**Problem.** A model film has equal numbers of two kinds of grain boundary, with diffusion barriers of 1.2 and 1.4 eV and the same prefactor. Solute crosses it sideways between electrodes 1 µm apart. Either the two kinds are mixed at random in a square network, whose conductance is their geometric mean, or each kind runs unmixed from electrode to electrode, in parallel, which gives the arithmetic mean. The boundary width is known only to within a factor of 3. Plan a flux measurement that decides, with settling times between 10 minutes and 1 day.

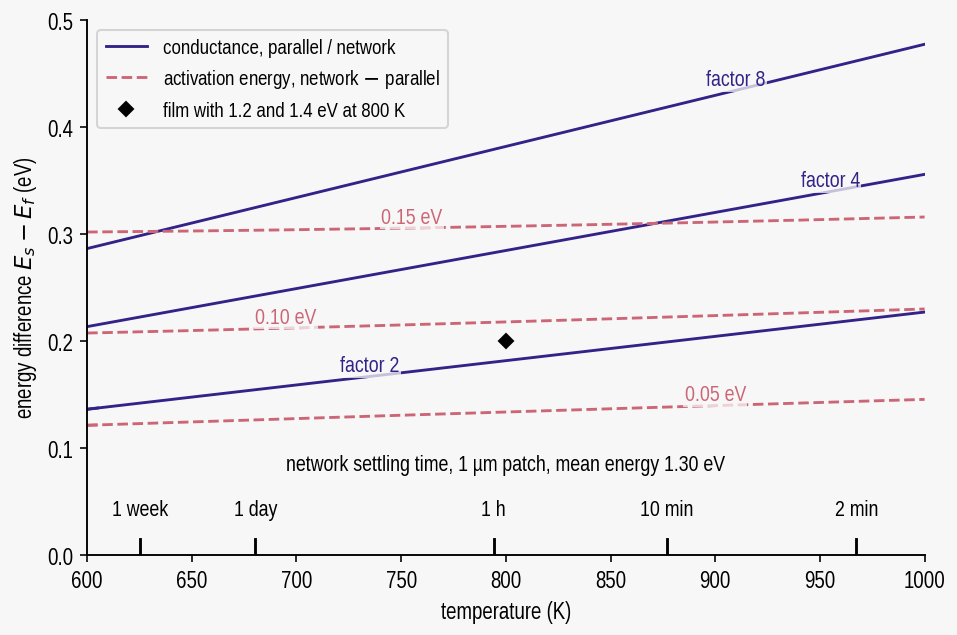

**Solution.**

*Choose the observable.* The diamond shows that at 800 K the two conductances differ by less than the uncertainty in width. One flux can't decide. The ratio of two fluxes, hot over cold, can, because the width cancels.

*Network prediction.* Settling time is inversely proportional to the network's diffusivity, so the ticks supply the ratio:

$$\frac{1\ \text{day}}{10\ \text{min}}=\frac{1440}{10}=144.$$

*Parallel prediction.* Move horizontally from the diamond. Above the "10 min" tick you are almost on a solid line. Above the "1 day" tick you are about halfway between that line and the next one up. Neighbouring labels differ by a factor of 2, so half a step is about $\sqrt2$. The parallel film's advantage shrinks by this factor on heating, and its flux ratio is

$$\frac{144}{\sqrt2}\approx 100.$$

*Set the tolerances.* The dividing value, $\sqrt{144\times100}=120$, lies 20% from either prediction. Flux errors of 5% at each temperature use up 10%. A 1 K error changes the flux by about $E/(k_BT^2)$, with $E=1.3$ eV: 3% cold and 2% hot. The total, 15%, fits.

*Run it.* Keep the boundary concentrations at the electrodes the same, and record until the flux is steady; solute uptake by the grains can make this longer than the ticks say. Real boundaries usually meet in threes, so a real film needs its own network prediction.

*Check.* With $k_B=8.617\times10^{-5}$ eV/K, 680 K and 877 K, the factor $\sqrt2$ corresponds to an activation-energy difference of

$$\frac{k_B\ln\sqrt2}{1/680-1/877}\approx0.09\ \text{eV}.$$

Compare the dashed lines on either side of the diamond.